# Slow-wave index of a lined via pair

## Problem

Two identical, parallel metal vias run through a silicon interposer and form a go-and-return pair. Each has metal radius $a$ and is surrounded by an oxide liner of outer radius $b$. The pitch from centre to centre is $p>2b$. The silicon shorts the transverse electric field but passes the magnetic field.

**(a)** Derive the slow-wave index $n=c/v$, where $v$ is the phase velocity along the pair, from the circuit laws of the line.

**(b)** Derive it again from an energy balance.

**(c)** Evaluate it for a metal diameter of 30 µm, a pitch of 100 µm, a liner thickness of 1 µm and an interposer thickness of 100 µm. The relative permittivity of the model liner is assumed to be 4.

**(d)** State what each route assumes.

**Answer to (a) and (b):**

$$n=\sqrt{\frac{\varepsilon_r\,\operatorname{acosh}\!\left(\dfrac{p}{2a}\right)}{\ln(b/a)}}$$

## Conventions and common premises

SI units are used. The vias lie along $z$, with centres at $x=\mp h$, $y=0$, where $h=p/2$. Via 1, on the left, carries the current $+I(z,t)$ in the $+z$ direction and the charge $+\lambda(z,t)$ per unit length. Via 2 carries $-I$ and $-\lambda$. The liner permittivity is $\varepsilon=\varepsilon_0\varepsilon_r$.

- **P1.** The metal is a perfect conductor. The tangential electric field and the normal magnetic field vanish at its surface.
- **P2.** The silicon is an equipotential in each cross-section, so its transverse electric field is zero.
- **P3.** The silicon carries no axial current, and the permeability is $\mu_0$ throughout. The magnetic field is therefore that of the via currents.
- **P4.** The fields vary slowly along $z$ compared with the pitch. In each cross-section they have the form of static two-dimensional fields, and the energy of the axial electric field is left out.

P2 confines the transverse electric field to the liners, while the magnetic field fills all the space outside the metal.

## (a) First derivation: flux, charge and the line equations

### Step 1. Capacitance per unit length

Both boundaries of a liner are equipotentials, so the field in it is radial. Gauss's law for via 1 gives

$$E_r=\frac{\lambda}{2\pi\varepsilon r},\qquad a<r<b.$$

The voltage across this liner is

$$\int_a^b E_r\,dr=\frac{\lambda}{2\pi\varepsilon}\ln\frac ba .$$

On a path from via 1 to via 2, the silicon contributes nothing, and the second liner contributes the same voltage with the same sign: its charge is reversed, and so is the radial direction of travel. Hence

$$V=\frac{\lambda}{\pi\varepsilon}\ln\frac ba,\qquad C=\frac{\lambda}{V}=\frac{\pi\varepsilon}{\ln(b/a)} .$$

This is half the capacitance $2\pi\varepsilon/\ln(b/a)$ of one liner, as two equal capacitors in series require.

### Step 2. Vector potential outside the metal

The magnetic field follows from $\mathbf B=\nabla\times(A\,\hat{\mathbf z})$. P1 requires $A$ to be constant around each metal surface. Try two filaments with currents $\pm I$ at $x=\mp s$, where

$$s=\sqrt{h^2-a^2}.$$

With $r_1$ and $r_2$ the distances from the left and right filaments,

$$A=\frac{\mu_0 I}{2\pi}\ln\frac{r_2}{r_1}.$$

A point on the surface of via 1 is $x=-h+a\cos\theta$, $y=a\sin\theta$. Using $s^2+a^2=h^2$,

$$r_1^2=(s-h+a\cos\theta)^2+a^2\sin^2\theta=2(h-s)(h-a\cos\theta),$$

$$r_2^2=(h+s-a\cos\theta)^2+a^2\sin^2\theta=2(h+s)(h-a\cos\theta).$$

The angle cancels in the ratio. Since $(h-s)(h+s)=a^2$,

$$\frac{r_2}{r_1}=\sqrt{\frac{h+s}{h-s}}=\frac{h+s}{a}=\frac ha+\sqrt{\frac{h^2}{a^2}-1}.$$

The logarithm of the last expression is $\operatorname{acosh}(h/a)$. Thus $A$ is constant on via 1, with the value

$$A_1=\frac{\mu_0 I}{2\pi}\operatorname{acosh}\frac{p}{2a}.$$

By reflection, $A_2=-A_1$ on via 2. Because $h-a<s<h$, each filament lies inside its own via, so the trial field has no source outside the metal and the correct circulation $\pm\mu_0 I$ around each via. It also vanishes at infinity. It therefore satisfies all the conditions of the magnetic problem, whose solution is unique.

### Step 3. Inductance per unit length

On the line joining the vias, $B_y=-\partial A/\partial x$. The flux per unit length between the metal surfaces is

$$\Phi=\int_{-h+a}^{h-a}B_y\,dx=A_1-A_2=\frac{\mu_0 I}{\pi}\operatorname{acosh}\frac{p}{2a}.$$

Hence the external inductance per unit length is

$$L=\frac{\Phi}{I}=\frac{\mu_0}{\pi}\operatorname{acosh}\frac{p}{2a}.$$

The metal radius $a$ stands here, because the magnetic field also occupies the liners.

### Step 4. Wave equation

The $y$ component of Faraday's law is

$$\frac{\partial E_x}{\partial z}-\frac{\partial E_z}{\partial x}=-\frac{\partial B_y}{\partial t}.$$

Integrate it over $x$ from one metal surface to the other. The integral of $E_x$ is $V$, and $E_z$ vanishes at both limits by P1. With charge conservation on via 1, the two line equations are

$$\frac{\partial V}{\partial z}=-L\frac{\partial I}{\partial t},\qquad
\frac{\partial I}{\partial z}=-\frac{\partial\lambda}{\partial t}=-C\frac{\partial V}{\partial t}.$$

Differentiate the first with respect to $z$ and insert the second:

$$\frac{\partial^2V}{\partial z^2}=LC\,\frac{\partial^2V}{\partial t^2}.$$

The phase velocity is $v=1/\sqrt{LC}$. The factors of $\pi$ cancel in the product:

$$LC=\mu_0\varepsilon_0\varepsilon_r\,\frac{\operatorname{acosh}(p/2a)}{\ln(b/a)}.$$

With $\mu_0\varepsilon_0=1/c^2$, the index $n=c\sqrt{LC}$ is the stated result.

## (b) Second derivation: energy of a standing wave

This route uses neither a voltage nor an inductance. It finds the magnetic energy in bipolar coordinates and fixes the wave number by conservation of energy.

### Step 1. Current and charge

Take a standing wave with angular frequency $\omega$ and wave number $\beta$:

$$I=I_0\sin\beta z\,\cos\omega t,\qquad 0\le z\le \pi/\beta .$$

Charge conservation gives $\partial\lambda/\partial t=-\beta I_0\cos\beta z\cos\omega t$. With no static charge,

$$\lambda=-\frac{\beta I_0}{\omega}\cos\beta z\,\sin\omega t .$$

### Step 2. Electric energy

The energy density $\varepsilon E_r^2/2$ is integrated over two liners:

$$w_e=2\int_a^b\frac{\varepsilon}{2}\left(\frac{\lambda}{2\pi\varepsilon r}\right)^2 2\pi r\,dr=\frac{\lambda^2}{2\pi\varepsilon}\ln\frac ba .$$

This is an energy per unit length. The silicon adds nothing, by P2 and P4.

### Step 3. Magnetic energy

Introduce bipolar coordinates $(u,\vartheta)$ with a length $s$:

$$x=\frac{s\sinh u}{\cosh u-\cos\vartheta},\qquad y=\frac{s\sin\vartheta}{\cosh u-\cos\vartheta},\qquad 0\le\vartheta<2\pi .$$

For $u\neq0$, elimination of $\vartheta$ gives

$$(x-s\coth u)^2+y^2=\frac{s^2}{\sinh^2u}.$$

Curves of constant $u\neq0$ are therefore circles. The metal surfaces are $u=\mp u_0$ if $s\coth u_0=h$ and $s/\sinh u_0=a$. Division of these two conditions gives

$$\cosh u_0=\frac ha=\frac{p}{2a},\qquad u_0=\operatorname{acosh}\frac{p}{2a}.$$

The coordinates are orthogonal, and both have the scale factor

$$g=\frac{s}{\cosh u-\cos\vartheta}.$$

Laplace's equation therefore keeps its Cartesian form, $\partial^2A/\partial u^2+\partial^2A/\partial\vartheta^2=0$. With constant $A$ on $u=\mp u_0$, the solution is linear in $u$. Its slope follows from Ampère's law around one via, where $|B|=|\partial A/\partial u|/g$ and the line element is $g\,d\vartheta$:

$$2\pi\left|\frac{\partial A}{\partial u}\right|=\mu_0|I| .$$

In the energy integral, the factor $1/g^2$ from $B^2$ cancels the factor $g^2$ from the area element:

$$w_m=\frac{1}{2\mu_0}\int_{-u_0}^{u_0}\!\int_0^{2\pi}\left(\frac{\mu_0I}{2\pi}\right)^2d\vartheta\,du=\frac{\mu_0u_0}{2\pi}I^2 .$$

### Step 4. Energy balance

At $z=0$ and $z=\pi/\beta$ the current is zero. The transverse magnetic field vanishes there, and no power crosses these planes. Under P1 to P3 nothing is dissipated. By Poynting's theorem, the energy between the planes is constant in time.

Over this length, the integrals of $\sin^2\beta z$ and $\cos^2\beta z$ both equal $\pi/(2\beta)$. The two energies are

$$W_m=\frac{\mu_0u_0I_0^2}{4\beta}\cos^2\omega t,\qquad
W_e=\frac{\beta I_0^2}{4\omega^2\varepsilon}\ln\frac ba\,\sin^2\omega t .$$

Their sum is constant when the amplitudes are equal:

$$\mu_0u_0=\frac{\beta^2}{\omega^2\varepsilon}\ln\frac ba
\quad\Longrightarrow\quad
\frac{\beta^2}{\omega^2}=\frac{\mu_0\varepsilon_0\varepsilon_r\,u_0}{\ln(b/a)} .$$

Since $n=c\beta/\omega$ and $u_0=\operatorname{acosh}(p/2a)$, this is again the stated result.

## (c) Evaluation

The metal radius is $a=$ 15 µm, and the liner radius is $b=$ 16 µm. The values below belong to the model with the assumed liner permittivity.

| Quantity | Value |
|---|---|
| $\operatorname{acosh}(p/2a)$ | 1.874 |
| $\ln(b/a)$ | 0.06454 |
| $L$ | 7.50 × 10⁻⁷ H/m |
| $C$ | 1.72 × 10⁻⁹ F/m |
| Slow-wave index $n$ | **10.8** |
| Phase velocity $c/n$ | 2.78 × 10⁷ m/s |
| Characteristic impedance $\sqrt{L/C}$ | 20.9 Ω |
| One-way delay $n\ell/c$ over the interposer thickness $\ell$ | 3.59 ps |

**Why the wave is slow.** For $X>1$, $\operatorname{acosh}X=\ln(X+\sqrt{X^2-1})>\ln X$. Since $p/2>b$,

$$\operatorname{acosh}\frac{p}{2a}>\ln\frac{p}{2a}>\ln\frac ba .$$

Therefore $n>\sqrt{\varepsilon_r}$ for every permitted geometry. Here $\sqrt{\varepsilon_r}$ is 2, and the index is larger by the factor 5.39.

**Thin-liner form.** Let $t_{ox}=b-a$. As $t_{ox}/a\to0$, $\ln(1+t_{ox}/a)$ approaches $t_{ox}/a$, and

$$n\to\sqrt{\frac{\varepsilon_r\,a}{t_{ox}}\operatorname{acosh}\frac{p}{2a}} .$$

This form gives 10.6 for the present pair. It lies below the full result because $\ln(1+t_{ox}/a)<t_{ox}/a$. At fixed $a$ and $p$, the index in this limit varies as $t_{ox}^{-1/2}$.

The full index and its thin-liner form are compared here as functions of the liner thickness, with the metal diameter fixed at 30 µm, the pitch at 100 µm and the assumed $\varepsilon_r$ at 4. The curves merge for thin liners and separate as the liner thickens. Near the thick end of the range the thin-liner form drops below $\sqrt{\varepsilon_r}$, whereas the full index stays above it.

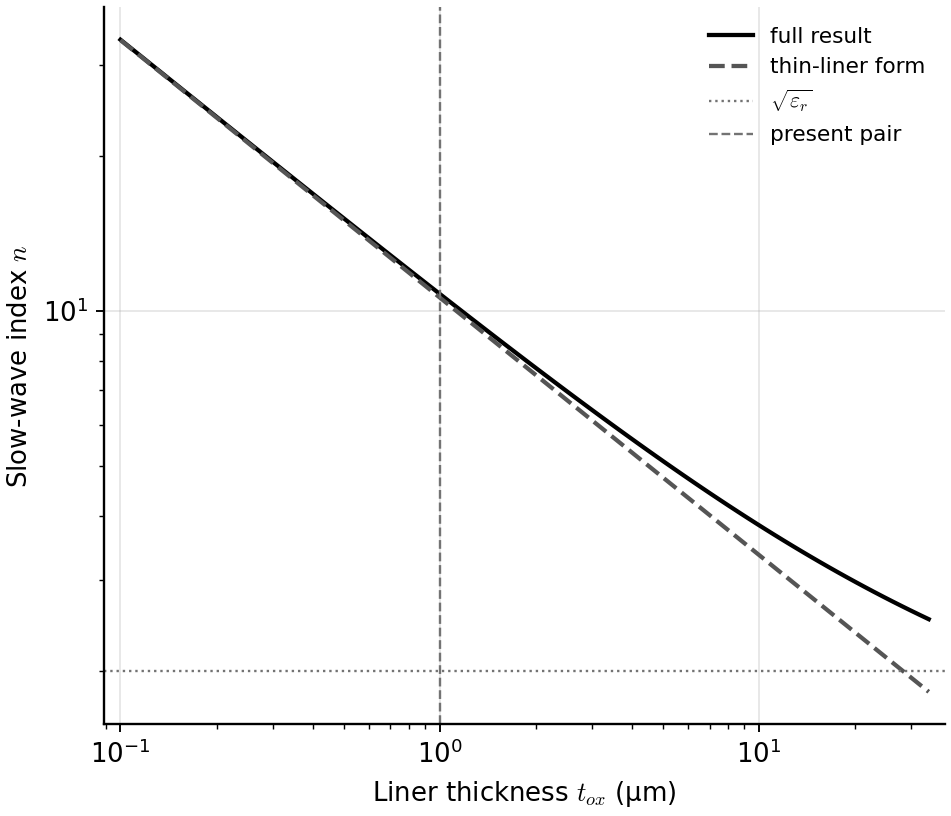

**Two errors to check for.**

- Using the capacitance of one liner in place of the series pair doubles $C$. The index then comes out too large by $\sqrt2$, at 15.2.
- Using $\operatorname{acosh}(p/2b)$ puts the magnetic boundary at the outside of the liner instead of at the metal. The index then comes out too small, at 10.6.

## (d) What each route assumes

Both routes use P1 to P4, charge conservation and Gauss's law in the liners. They differ in the rest.

| | First derivation | Second derivation |
|---|---|---|
| Magnetic field | Image filaments, then the flux between the metal surfaces | Laplace's equation in bipolar coordinates, then the field energy |
| Dynamical law | Faraday's law on a strip between the vias | Poynting's theorem between two current nodes |
| Use of perfect metal | $A$ is constant on each surface, and $E_z=0$ at the ends of the integration | $A$ is constant on each surface, and the metal dissipates nothing |
| Use of the silicon premises | The silicon adds no voltage and no axial current | The silicon stores no electric energy and dissipates nothing |
| Time dependence | Any waveform that satisfies P4 | A sinusoidal standing wave |

The result holds under P1 to P4 for two equal, parallel, uniformly lined vias with $p>2b$.